# Static potential and first Born elastic scattering from a hydrogenic 1s target

## The premises

**Student:** I want the elastic cross section for an electron hitting a hydrogen atom. That is a three-body problem. How can one potential $V(r)$ replace it?

**Lecturer:** It does so at first order in the interaction. We derive this from the following premises.

1. The motion is nonrelativistic, and spin-dependent forces are omitted.
2. The nucleus, of charge $Z$, is infinitely heavy and rests at the origin.
3. The target has one electron, at position $\mathbf x$, initially in the 1s state.
4. The projectile, at position $\mathbf r$, has the electron's mass and charge $s$, with $s=-1$ for an electron and $s=+1$ for a positron. A projectile electron is treated as distinguishable from the target electron, so exchange is omitted.
5. The scattering amplitude is taken to first order in the projectile's interaction with the target.

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in units of the Bohr radius $a_0$ and energies in units of the hartree $E_h$. The amplitude $f$ is defined by the far field
$$e^{i\mathbf k\cdot\mathbf r}+f\,\frac{e^{ikr}}{r},\qquad \frac{d\sigma}{d\Omega}=|f|^2 .$$

**Student:** Then write down the interaction.

**Lecturer:** The projectile meets the nucleus and the target electron:
$$W(\mathbf r,\mathbf x)=s\left(\frac{Z}{r}-\frac{1}{|\mathbf r-\mathbf x|}\right).$$
Let $h$ be the target Hamiltonian, with eigenstates $\phi_n$ and energies $\varepsilon_n$, where $n=0$ is 1s and the sum over $n$ includes the continuum. For a projectile energy $k^2/2$,
$$\left[-\tfrac12\nabla_r^2+h+W\right]\Psi=\left(\tfrac12k^2+\varepsilon_0\right)\Psi .$$

## Why distortion doesn't affect the elastic amplitude at first order

**Student:** But the projectile distorts the atom. You can't hold the target in 1s by decree.

**Lecturer:** I don't. Expand $\Psi=\sum_nF_n(\mathbf r)\phi_n(\mathbf x)$, multiply by $\phi_0^*$ and integrate over $\mathbf x$. Orthonormality removes every term but one from the kinetic and target energies, and $\varepsilon_0$ cancels:
$$(\nabla^2+k^2)F_0=2\sum_nV_{0n}F_n,\qquad V_{0n}(\mathbf r)=\int\phi_0^*\,W\,\phi_n\,d^3x .$$
The distortion sits in the $F_n$ with $n\neq0$. At zeroth order in $W$ there is just the incident wave, $F_n=\delta_{n0}e^{i\mathbf k\cdot\mathbf r}$. Each $V_{0n}$ already carries one factor $W$, so at first order the right side becomes $2V_{00}e^{i\mathbf k\cdot\mathbf r}$. The distorted components enter $F_0$ at second order.

**Student:** So $V_{00}$ is the static potential. How do you get from there to an amplitude?

**Lecturer:** With the outgoing Green function $G(R)=-e^{ikR}/(4\pi R)$, which satisfies $(\nabla^2+k^2)G=\delta(\mathbf R)$. Away from $R=0$ this holds because $RG$ is proportional to $e^{ikR}$, whose second derivative is $-k^2e^{ikR}$. At the origin the flux $4\pi R^2\,dG/dR$ tends to 1, which fixes the strength of the delta function. Hence
$$F_0(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}-\frac{1}{2\pi}\int\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,V(\mathbf r')\,e^{i\mathbf k\cdot\mathbf r'}d^3r',\qquad V\equiv V_{00}.$$
For a potential that falls off exponentially, we may let $r\to\infty$ under the integral. Then $|\mathbf r-\mathbf r'|\to r-\hat{\mathbf r}\cdot\mathbf r'$ in the phase and $\to r$ in the denominator. With $\mathbf k'=k\hat{\mathbf r}$ and $\mathbf q=\mathbf k-\mathbf k'$,
$$f_B=-\frac1{2\pi}\int e^{i\mathbf q\cdot\mathbf r}\,V(r)\,d^3r .$$
Elastic scattering has $|\mathbf k'|=|\mathbf k|$, so
$$q^2=2k^2(1-\cos\theta),\qquad q=2k\sin(\theta/2).$$

## The static potential

**Student:** Now we need the average of $1/|\mathbf r-\mathbf x|$ over the 1s cloud. Isn't it simply $1/r$, by Gauss's law?

**Lecturer:** That holds when all the charge lies inside radius $r$. Here part of the cloud lies outside. The normalised density is
$$|\phi_0|^2=\frac{Z^3}{\pi}e^{-2Zx}.$$
Average first over the directions of $\mathbf x$, with $\mu$ the cosine of the angle between $\mathbf r$ and $\mathbf x$:
$$\frac12\int_{-1}^{1}\frac{d\mu}{\sqrt{r^2+x^2-2rx\mu}}=\frac{r+x-|r-x|}{2rx}=\frac1{\max(r,x)} .$$
The remaining radial weight is $4\pi x^2|\phi_0|^2=4Z^3x^2e^{-2Zx}$. The average, called $U$, splits at $x=r$:
$$U(r)=\frac1r\int_0^r4Z^3x^2e^{-2Zx}dx+\int_r^\infty4Z^3x\,e^{-2Zx}dx .$$

**Student:** And the two integrals?

**Lecturer:** Antiderivatives of the two integrands are
$$-e^{-2Zx}(1+2Zx+2Z^2x^2)\quad\text{and}\quad-e^{-2Zx}(Z+2Z^2x).$$
Differentiate them and the lower powers of $x$ cancel, leaving the integrands. Putting in the limits gives
$$\int_0^r4Z^3x^2e^{-2Zx}dx=1-e^{-2Zr}(1+2Zr+2Z^2r^2),$$
$$\int_r^\infty4Z^3x\,e^{-2Zx}dx=e^{-2Zr}(Z+2Z^2r).$$
Divide the first by $r$ and add the second. The terms $\mp2Z^2r\,e^{-2Zr}$ cancel, and $-2Z+Z=-Z$:
$$U(r)=\frac1r-\left(Z+\frac1r\right)e^{-2Zr}.$$

**Student:** I'd like a check that doesn't repeat the same integrals.

**Lecturer:** Use Poisson's equation. We have $rU=1-(1+Zr)e^{-2Zr}$. Its first derivative is $(Z+2Z^2r)e^{-2Zr}$ and its second is $-4Z^3r\,e^{-2Zr}$. Therefore
$$\nabla^2U=\frac1r\frac{d^2(rU)}{dr^2}=-4Z^3e^{-2Zr}=-4\pi|\phi_0|^2,$$
as it must be. Also $U(0)=Z$, which is finite, so no point charge has slipped in at the origin.

Since $V=s(Z/r-U)$, the static potential is
$$V(r)=s\left[\frac{Z-1}{r}+\left(Z+\frac1r\right)e^{-2Zr}\right].$$
For an electron, $s=-1$, this reads
$$\boxed{V(r)=-\frac{Z-1}{r}-\left(Z+\frac1r\right)e^{-2Zr}} .$$

## The amplitude for hydrogen

**Student:** For $Z=1$ the atom is neutral and the first term is gone. So the electron feels nothing outside the atom?

**Lecturer:** It feels an exponentially decaying attraction, because the cloud has no edge:
$$V(r)=s\left(1+\frac1r\right)e^{-2r}\qquad(Z=1).$$
This decay also justifies the far-field step above. The potential is spherical, so the angular integral of $e^{i\mathbf q\cdot\mathbf r}$ is $4\pi\sin(qr)/(qr)$, and
$$f_B=-\frac2q\int_0^\infty rV(r)\sin(qr)\,dr=-\frac{2s}{q}\int_0^\infty(1+r)e^{-2r}\sin(qr)\,dr .$$
We need one standard integral and its derivative with respect to $a>0$:
$$\int_0^\infty e^{-ar}\sin(qr)\,dr=\frac{q}{q^2+a^2},\qquad\int_0^\infty r\,e^{-ar}\sin(qr)\,dr=\frac{2aq}{(q^2+a^2)^2}.$$
The second follows from the first by applying $-d/da$. At $a=2$,
$$f_B=-2s\left[\frac1{q^2+4}+\frac4{(q^2+4)^2}\right]=-s\,\frac{2(q^2+8)}{(q^2+4)^2}.$$
For an electron,
$$\boxed{f_B=\frac{2(q^2+8)}{(q^2+4)^2}} .$$

**Student:** I don't see the nucleus in that expression any more.

**Lecturer:** Rewrite it. Because $(q^2+4)^2-16=q^2(q^2+8)$,
$$f_B=\frac{2}{q^2}\left[1-F(q)\right],\qquad F(q)=\frac{16}{(q^2+4)^2}.$$
Here $F$ is the Fourier transform of the 1s density,
$$F(q)=\int|\phi_0|^2e^{i\mathbf q\cdot\mathbf x}d^3x=\frac4q\int_0^\infty x\,e^{-2x}\sin(qx)\,dx,$$
which the second standard integral evaluates. The 1 in the bracket is the proton and $F$ is the cloud. As $q\to\infty$, $F\to0$ and $q^2f_B\to2$, the value for a bare proton. As $q\to0$ the two charges cancel in the bracket, and $f_B\to1$ stays finite.

**Student:** Why not give the formula for every $Z$, then?

**Lecturer:** For $Z>1$ the Coulomb tail contributes $\int_0^\infty\sin(qr)\,dr$, which doesn't converge. Give the tail a screening factor $e^{-\mu r}$ with $\mu>0$. The integral becomes $q/(q^2+\mu^2)$, which tends to $1/q$ as $\mu\to0$ at fixed $q>0$. The short-range part follows from the standard integrals with $a=2Z$. For an electron, in this limit,
$$f_B=\frac{2(Z-1)}{q^2}+\frac{2(q^2+8Z^2)}{(q^2+4Z^2)^2}.$$
The first term makes $|f_B|^2$ grow as $q^{-4}$ near the forward direction, and the integral over angles diverges. An integrated elastic cross section therefore requires $Z=1$ here.

## Electrons against positrons

**Student:** The positron is repelled where the electron is attracted. Surely their cross sections differ, even in hydrogen?

**Lecturer:** At this order their amplitudes differ and their cross sections agree. The amplitude is proportional to $s$, so
$$f_B^{(e^+)}=-f_B^{(e^-)},\qquad|f_B^{(e^+)}|^2=|f_B^{(e^-)}|^2 .$$

**Student:** At what order could the sign show up?

**Lecturer:** Each order of the Born series brings one more factor $W$, hence one more factor $s$. Write $f=sg_1+s^2g_2+\dots$, where the $g_j$ don't depend on $s$ and $g_1$ is real. Then
$$|f|^2=s^2g_1^2+2s^3g_1\,\mathrm{Re}\,g_2+O(s^4).$$
The first term is the same for both projectiles. The second changes sign with $s$, so a difference can first enter through the interference of the first and second Born amplitudes.

## The integrated cross section

**Student:** Now integrate over angles for hydrogen. Do I have to put $q=2k\sin(\theta/2)$ into that fraction?

**Lecturer:** Change the variable instead. From $q^2=2k^2(1-\cos\theta)$ we get $q\,dq=k^2\sin\theta\,d\theta$, and $q$ runs from 0 to $2k$. So
$$\sigma=2\pi\int_0^\pi|f_B|^2\sin\theta\,d\theta=\frac{2\pi}{k^2}\int_0^{2k}|f_B|^2q\,dq .$$
Set $w=q^2+4$, so that $q\,dq=dw/2$ and $q^2+8=w+4$:
$$\sigma=\frac{4\pi}{k^2}\int_4^{4(1+k^2)}\frac{(w+4)^2}{w^4}\,dw=\frac{4\pi}{k^2}\int_4^{4(1+k^2)}\left(\frac1{w^2}+\frac8{w^3}+\frac{16}{w^4}\right)dw .$$
An antiderivative is $-1/w-4/w^2-16/(3w^3)$. With $b=1+k^2$, the limits give
$$\sigma=\frac{4\pi}{k^2}\left[\frac7{12}-\frac1{4b}-\frac1{4b^2}-\frac1{12b^3}\right]=\frac{\pi}{3k^2}\,\frac{7b^3-3b^2-3b-1}{b^3}.$$

**Student:** That $1/k^2$ looks as if it blows up at low energy.

**Lecturer:** Expand the numerator in $k^2$. The constants add to $7-3-3-1=0$, and
$$7b^3-3b^2-3b-1=12k^2+18k^4+7k^6 .$$
One factor $k^2$ cancels. Restoring $a_0^2$, with $k$ still in units of $1/a_0$,
$$\boxed{\sigma=\pi a_0^2\,\frac{7k^4+18k^2+12}{3(1+k^2)^3}} .$$
As $k\to0$ the formula gives $4\pi a_0^2$. That matches the forward amplitude: $q\to0$ at every angle, so $f_B\to a_0$ everywhere, and $4\pi|f_B|^2$ is the same number. As $k\to\infty$, $k^2\sigma\to7\pi/3$ in atomic units. The limit $k\to0$ tests the algebra of the first-order formula. It doesn't establish that first order suffices there.

## An electron on hydrogen at a fixed angle

**Student:** Let's finish with a number: an electron of 500 eV on H(1s), scattered through 30 degrees.

**Lecturer:** Since $E=k^2/2$ in atomic units, $k=\sqrt{2E/E_h}$. This gives $k$ = 6.062 in units of $1/a_0$.

The momentum transfer $q=2k\sin(\theta/2)$ is then 3.138 in the same units, and $q^2$ is 9.847.

**Student:** So the amplitude $2(q^2+8)/(q^2+4)^2$ is 0.1862 $a_0$.

**Lecturer:** Yes, and its square is the differential cross section:

$d\sigma/d\Omega$ = 0.03466 $a_0^2$/sr = 0.009705 Å²/sr.

**Student:** How much of that is the proton alone?

**Lecturer:** A bare proton would give $4/q^4$ in the same first-order treatment. The ratio of the atom to the bare proton is $[1-F(q)]^2$, here 0.840. The cloud's screening lowers the cross section by this factor. Under the same premises a positron of this energy has the same differential cross section at this angle, with an amplitude of opposite sign.

The plot below shows $d\sigma/d\Omega$ against the scattering angle at a fixed energy of 500 eV, for the hydrogen atom and for a bare proton, both at first order. Towards small angles the proton's curve climbs steeply while the atom's levels off, because the cloud cancels the proton's charge there. Towards large angles the two curves run together.

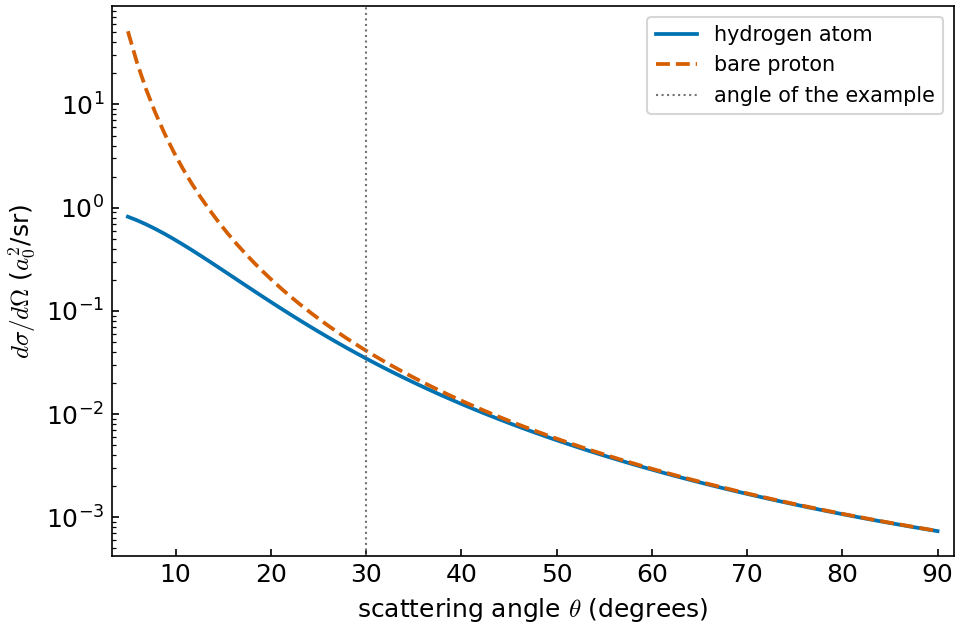

